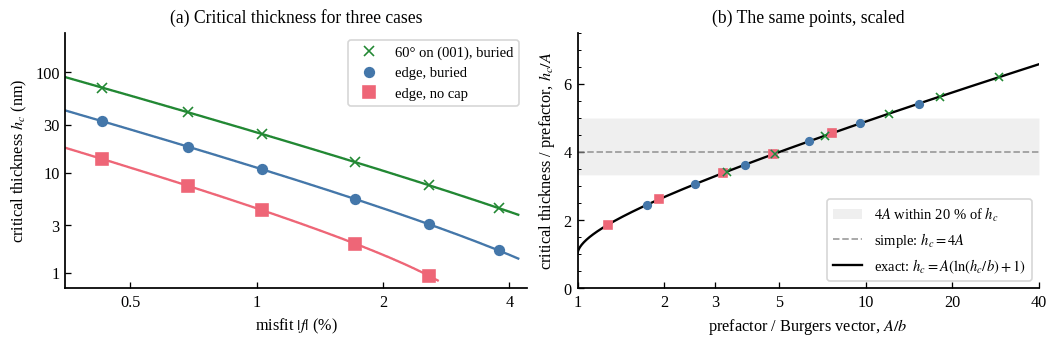

# Find the twins

A thin crystal layer stretched to fit its substrate stays free of dislocations up to a critical thickness $h_c$. The curves come from a force-balance model of an alloy layer much like germanium–silicon on germanium. The misfit $|f|$ is the relative mismatch in atomic spacing. The length $A$ depends on the type of dislocation and on the cap, and is proportional to $1/|f|$. The Burgers vector, the dislocation's atomic step, has length $b = 0.39$ nm throughout.

**Your task**

1. In (b), a green cross sits on a red square almost exactly at the dashed line. Which two points in (a) are they?
2. For which critical thicknesses, in nanometres, is $h_c = 4A$ good to within 20 %?

## Line of reasoning

**The twins.** Greater misfit means smaller $A$, so the order of the points is reversed between the panels. Count from the right in (b): the square is second, the cross fifth. Now count from the left in (a). The misfits are about 0.7 % and 2.6 %.

Check the heights of these two points in (a). Sharing a place in (b) means sharing both $A/b$ and $h_c/A$. Since $b$ is the same, $h_c$ must agree too, despite the nearly fourfold difference in misfit.

**The range.** One curve serves all three cases, so one range does as well. The curve enters the grey band near $A/b = 3.1$, at height 3.3, and leaves it near 11, at height 5.0. Multiply the two readings by $b$:

$$h_c \approx 3.3 \times 3.1 \times 0.39 \approx 4\ \text{nm}$$

$$h_c \approx 5.0 \times 11 \times 0.39 \approx 21\ \text{nm}$$

Between these thicknesses, $4A$ is good enough. The exact formula has $\ln(h_c/b)+1$ in place of the 4, and a logarithm changes slowly: here $h_c$ grows about fivefold, but the factor only by half.

Outside the band, the side matters. To the right, $4A$ is too small, hence cautious. To the left, it promises a thicker dislocation-free layer than the exact formula allows.

The run behind this needed 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
